# Pressure derivative of the critical $v/G$ ratio

## Problem

A float-zone crystal grows at rate $v$ with a steep axial temperature gradient. Close to the growth interface it carries an equal biaxial compressive stress of 25 MPa in the plane of the interface. Vacancies (V) and self-interstitials (I) enter at the interface, diffuse, and recombine. Let $x_{cr}$ be the value of $v/G$ at which neither species survives in excess.

Show that, at fixed $T_m$ and fixed diffusivities,

$$\left.\frac{d\ln x_{cr}}{dP}\right|_{P=0}=\frac{W_V+W_I}{2E}+\frac{1}{kT_m}\left[\frac{D_VC_{Ve}W_V-D_IC_{Ie}W_I}{D_IC_{Ie}-D_VC_{Ve}}+\frac{C_{Ve}W_V-C_{Ie}W_I}{C_{Ve}-C_{Ie}}\right].\tag{1}$$

1. Derive (1) from a closed formula for $x_{cr}(P)$. (8 marks)
2. Derive (1) by perturbing the critical defect profile. (8 marks)
3. State what each route assumes. (2 marks)
4. Evaluate (1) for a model crystal. (2 marks)

## Conventions and common premises

**Geometry.** The interface is at $z=0$ and the crystal occupies $z>0$, moving towards $+z$ at speed $v>0$. The gradient $G>0$ is the magnitude of $dT/dz$ at the interface. The reciprocal temperature is taken as linear:

$$\frac1T=\frac1{T_m}+\frac{Gz}{T_m^2}.\tag{2}$$

**Pressure.** $P=-\tfrac13\,\mathrm{tr}\,\sigma$ is positive in compression and uniform over the zone of recombination. For $\sigma_{xx}=\sigma_{yy}=-S$ and $\sigma_{zz}=0$ it equals $P=2S/3$.

**Thermodynamics.** The effective formation volume $W_j$ ($j=V,I$) is the derivative of the Gibbs energy of formation of one defect with respect to $P$ along this plane-stress path. It is constant, so that

$$C_j^{eq}(T,P)=C_j^{eq}(T,0)\,e^{-PW_j/kT}.\tag{3}$$

At $P=0$ the formation energies $E_V$, $E_I$ and the formation entropies do not depend on $T$, and $E=(E_V+E_I)/2$. The symbols $C_{Ve}$ and $C_{Ie}$ mean the equilibrium concentrations at $T_m$ and $P=0$. They are abbreviated $a=C_{Ve}$ and $b=C_{Ie}$.

**Kinetics.** $D_V$ and $D_I$ are constants. The interface holds both species at equilibrium, and recombination is fast enough to keep $C_VC_I=C_V^{eq}C_I^{eq}$ at every $z$. Recombination removes the species in pairs, so in steady state the difference of their fluxes does not depend on $z$:

$$J=v(C_V-C_I)-D_VC_V'+D_IC_I'=\text{const}.\tag{4}$$

Deep in the crystal the gradients vanish and $J=v(C_V-C_I)_\infty$. The critical state therefore has $J=0$ with bounded concentrations.

**Range.** $a>b$ and $D_Ib>D_Va$. These two inequalities make the critical growth rate positive. They also give $D_Ib>D_Va>D_Vb$, hence $D_I>D_V$.

## Part 1. Closed formula and logarithmic differentiation

**Step 1: the product law under pressure.** By (2) and (3), the equilibrium product at pressure $P$ falls as $e^{-2\lambda z}$, with

$$\lambda(P)=\frac{G}{kT_m^2}\left[E+\frac{P(W_V+W_I)}2\right].\tag{5}$$

The bracket is the mean formation enthalpy at pressure $P$.

**Step 2: one variable.** Write

$$C_V=p\,e^{s},\qquad C_I=p\,e^{-s},\qquad p=p_0e^{-\lambda z}.$$

The product law is then satisfied, and $s(z)$ is the remaining unknown. The derivatives are $C_V'=(s'-\lambda)C_V$ and $C_I'=-(s'+\lambda)C_I$. Inserting them in $J=0$ and dividing by $p$ gives

$$(D_Ve^s+D_Ie^{-s})\,s'=(v+\lambda D_V)e^s-(v+\lambda D_I)e^{-s}.\tag{6}$$

**Step 3: the bounded solution.** The right side of (6) increases with $s$ and has one zero, $s_*$, where

$$e^{2s_*}=\frac{v+\lambda D_I}{v+\lambda D_V}.$$

- If $s(0)>s_*$, then $s'>0$. An increasing solution with a finite limit would have to end at a zero of the right side, and there is none above $s_*$. Hence $s\to\infty$ and $s'\to\lambda+v/D_V$. It follows that $C_V'/C_V=s'-\lambda\to v/D_V>0$, and $C_V$ grows without bound.
- If $s(0)<s_*$, the same argument gives $s\to-\infty$ and $C_I'/C_I\to v/D_I>0$, and $C_I$ grows without bound.

A bounded state with $J=0$ therefore requires $s(0)=s_*$, and $s$ stays at that value.

**Step 4: the critical ratio.** At the interface $e^{2s(0)}=a(P)/b(P)$, where by (3)

$$a(P)=a\,e^{-PW_V/kT_m},\qquad b(P)=b\,e^{-PW_I/kT_m}.$$

The condition $s(0)=s_*$ becomes $a(P)(v+\lambda D_V)=b(P)(v+\lambda D_I)$. Solving for $v$, dividing by $G$ and using (5) gives

$$x_{cr}(P)=\frac{E+P(W_V+W_I)/2}{kT_m^2}\;\frac{D_Ib(P)-D_Va(P)}{a(P)-b(P)}.\tag{7}$$

**Step 5: differentiation.** The logarithm of (7) is a sum of three terms that depend on $P$, and a constant. Their derivatives at $P=0$ are as follows.

- Mean enthalpy:

$$\frac{d}{dP}\ln\left[E+\frac{P(W_V+W_I)}2\right]=\frac{W_V+W_I}{2E}.$$

- Numerator, using $da/dP=-aW_V/kT_m$ and $db/dP=-bW_I/kT_m$:

$$\frac{d}{dP}\ln(D_Ib-D_Va)=\frac{1}{kT_m}\,\frac{D_VaW_V-D_IbW_I}{D_Ib-D_Va}.$$

- Denominator, which enters with a minus sign:

$$-\frac{d}{dP}\ln(a-b)=\frac{1}{kT_m}\,\frac{aW_V-bW_I}{a-b}.$$

Their sum is (1). $\blacksquare$

## Part 2. Perturbation of the critical profile

This route does not use (7). It starts from the critical state at $P=0$ and asks which change of growth rate keeps the perturbed profile bounded.

**Step 1: reference state.** At $P=0$ let $\lambda=EG/kT_m^2$ and try

$$C_V=a\,e^{-\lambda z},\qquad C_I=b\,e^{-\lambda z}.$$

These meet the interface conditions and the product law. Substitution in (4) with $J=0$ gives

$$v(a-b)=\lambda(D_Ib-D_Va).\tag{8}$$

Rearranged, (8) says that two quantities are equal. Call their common value $q$:

$$q=a(v+\lambda D_V)=b(v+\lambda D_I).\tag{9}$$

**Step 2: first-order changes.** Hold $G$ fixed and let $\nu=dv/dP$. Write the pressure derivatives of the concentrations as

$$\frac{\partial C_V}{\partial P}=C_V(\eta+\sigma),\qquad \frac{\partial C_I}{\partial P}=C_I(\eta-\sigma).$$

The sum of the two relative changes is $2\eta$, which the product law fixes. By (2) and (3),

$$\eta=-\frac{W_V+W_I}{2kT}=\eta_0-\kappa z,\qquad \kappa=\frac{(W_V+W_I)\,G}{2kT_m^2}.\tag{10}$$

The difference $2\sigma$ is fixed at the interface by (3):

$$\sigma(0)=-\frac{W_V-W_I}{2kT_m}.\tag{11}$$

**Step 3: linearised balance.** Differentiate $J=0$ with respect to $P$ and divide by $e^{-\lambda z}$:

$$\nu(a-b)+a(v+\lambda D_V)(\eta+\sigma)-b(v+\lambda D_I)(\eta-\sigma)-D_Va(\eta'+\sigma')+D_Ib(\eta'-\sigma')=0.$$

By (9) the terms in $\eta$ cancel and those in $\sigma$ add to $2q\sigma$. With $\eta'=-\kappa$ and $m=D_Va+D_Ib$, the balance becomes

$$m\sigma'-2q\sigma=\nu(a-b)-\kappa(D_Ib-D_Va).\tag{12}$$

The right side does not depend on $z$.

**Step 4: boundedness.** Adding the two forms of $q$ in (9) gives $2q=v(a+b)+\lambda m$, so

$$\frac{2q}{m}-\lambda=\frac{v(a+b)}{m}>0.\tag{13}$$

The changes of concentration are bounded, so $|\sigma|$ grows no faster than $e^{\lambda z}$. By (13), $\sigma e^{-2qz/m}\to0$ as $z\to\infty$. Multiply (12) by $e^{-2qz/m}$ and integrate from $0$ to $\infty$. The left side is the integral of $m\,(\sigma e^{-2qz/m})'$, so

$$-m\,\sigma(0)=\frac{m}{2q}\left[\nu(a-b)-\kappa(D_Ib-D_Va)\right].$$

Solving for the change of growth rate gives

$$\nu(a-b)=\kappa(D_Ib-D_Va)-2q\,\sigma(0).\tag{14}$$

**Step 5: relative change.** Divide (14) by $v(a-b)$. Since $G$ is fixed, $\nu/v=d\ln x_{cr}/dP$. By (8) the first term on the right becomes $\kappa/\lambda=(W_V+W_I)/2E$. With (11),

$$\frac{d\ln x_{cr}}{dP}=\frac{W_V+W_I}{2E}+\frac{q}{v(a-b)}\,\frac{W_V-W_I}{kT_m}.$$

To eliminate $q$, use (8) in the form $v=\lambda(D_Ib-D_Va)/(a-b)$. Then

$$v+\lambda D_V=\frac{\lambda b(D_I-D_V)}{a-b},\qquad q=\frac{\lambda ab(D_I-D_V)}{a-b}.$$

A second use of (8) gives

$$\frac{d\ln x_{cr}}{dP}=\frac{W_V+W_I}{2E}+K\,\frac{W_V-W_I}{kT_m},\qquad K=\frac{ab\,(D_I-D_V)}{(D_Ib-D_Va)(a-b)}.\tag{15}$$

**Step 6: agreement with (1).** Put the two fractions in the square bracket of (1) over their common denominator. The numerator is

$$(D_VaW_V-D_IbW_I)(a-b)+(aW_V-bW_I)(D_Ib-D_Va).$$

The terms in $a^2$ and in $b^2$ cancel. What remains is $ab(D_I-D_V)(W_V-W_I)$, so the bracket equals $K(W_V-W_I)$ and (15) is (1). $\blacksquare$

**Consequences of (15).** In the stated range $K>0$, so the second term has the sign of $W_V-W_I$. If $W_V=W_I=W$, the second term vanishes and the derivative is $W/E$.

## Part 3. What each route assumes

Both routes use the common premises: linear $1/T$, uniform $P$, constant $W_j$, fixed $T_m$, $D_V$ and $D_I$, equilibrium at the interface, and the product law in the crystal.

| | Part 1 | Part 2 |
|---|---|---|
| Critical state | Derived as the one bounded state with $J=0$ | Taken as the branch that contains the exponential profile at $P=0$ |
| Dependence on $P$ | Enters through (3) and (5) at finite $P$ | Enters through first derivatives at $P=0$ |
| Additional premise | None | The critical profile is differentiable in $P$, with bounded derivatives of the concentrations |
| Outcome | $x_{cr}(P)$ and its derivative | The derivative |

## Part 4. Numerical application

The gradient is given as 200 K/cm. The other parameters are assumed values for a model crystal, and the results belong to that model.

| Assumed parameter | Value |
|---|---|
| $T_m$ | 1700 K |
| $E$ | 4 eV |
| $D_V$ | 4 × 10⁻⁵ cm²/s |
| $D_I$ | 5 × 10⁻⁴ cm²/s |
| $C_{Ve}$ | 7 × 10¹⁴ cm⁻³ |
| $C_{Ie}$ | 5 × 10¹⁴ cm⁻³ |
| $W_V$ | −10 Å³ |
| $W_I$ | 20 Å³ |

**Pressure.** $P=2S/3$ gives 16.7 MPa.

**Unstressed crystal.** Equation (7) at $P=0$ gives $x_{cr}$ = 1.78 × 10⁻⁵ cm²/(K s). The critical growth rate $x_{cr}G$ is 0.0357 mm/s, and the decay length $1/\lambda$ is 3.11 mm. The gradient cancels from $x_{cr}$ but sets both of these quantities.

**Derivative.** The first term of (1) is 7.80 × 10⁻⁶ MPa⁻¹ and the second is −0.00463 MPa⁻¹. The first is less than one hundredth of the second in magnitude. Their sum is

$d\ln x_{cr}/dP$ = −0.00463 MPa⁻¹.

**Effect of the stress.** To first order, $\ln x_{cr}$ changes by −0.0771, and the critical growth rate at the given gradient changes by −0.00275 mm/s. Equation (7) at the full pressure gives a change in $\ln x_{cr}$ of −0.0752. In this model, in-plane compression lowers the critical ratio. In-plane tension of the same size reverses the sign of $P$ and hence of the first-order change.

How far can the first-order change be trusted as the stress grows? The plot compares it with the change in $\ln x_{cr}$ from (7) as $S$ varies, with negative $S$ for tension and all parameters of the model crystal held fixed. The two nearly coincide at the given stress, but farther out (7) lies visibly above the straight line on both sides, so the first-order result overstates the fall in compression and understates the rise in tension.

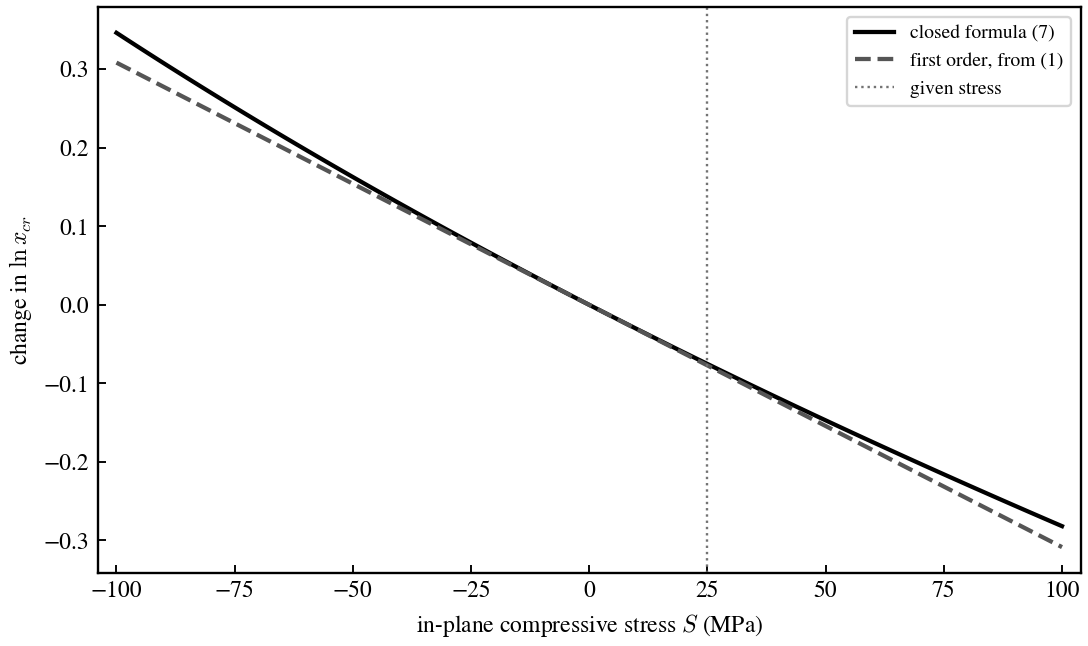

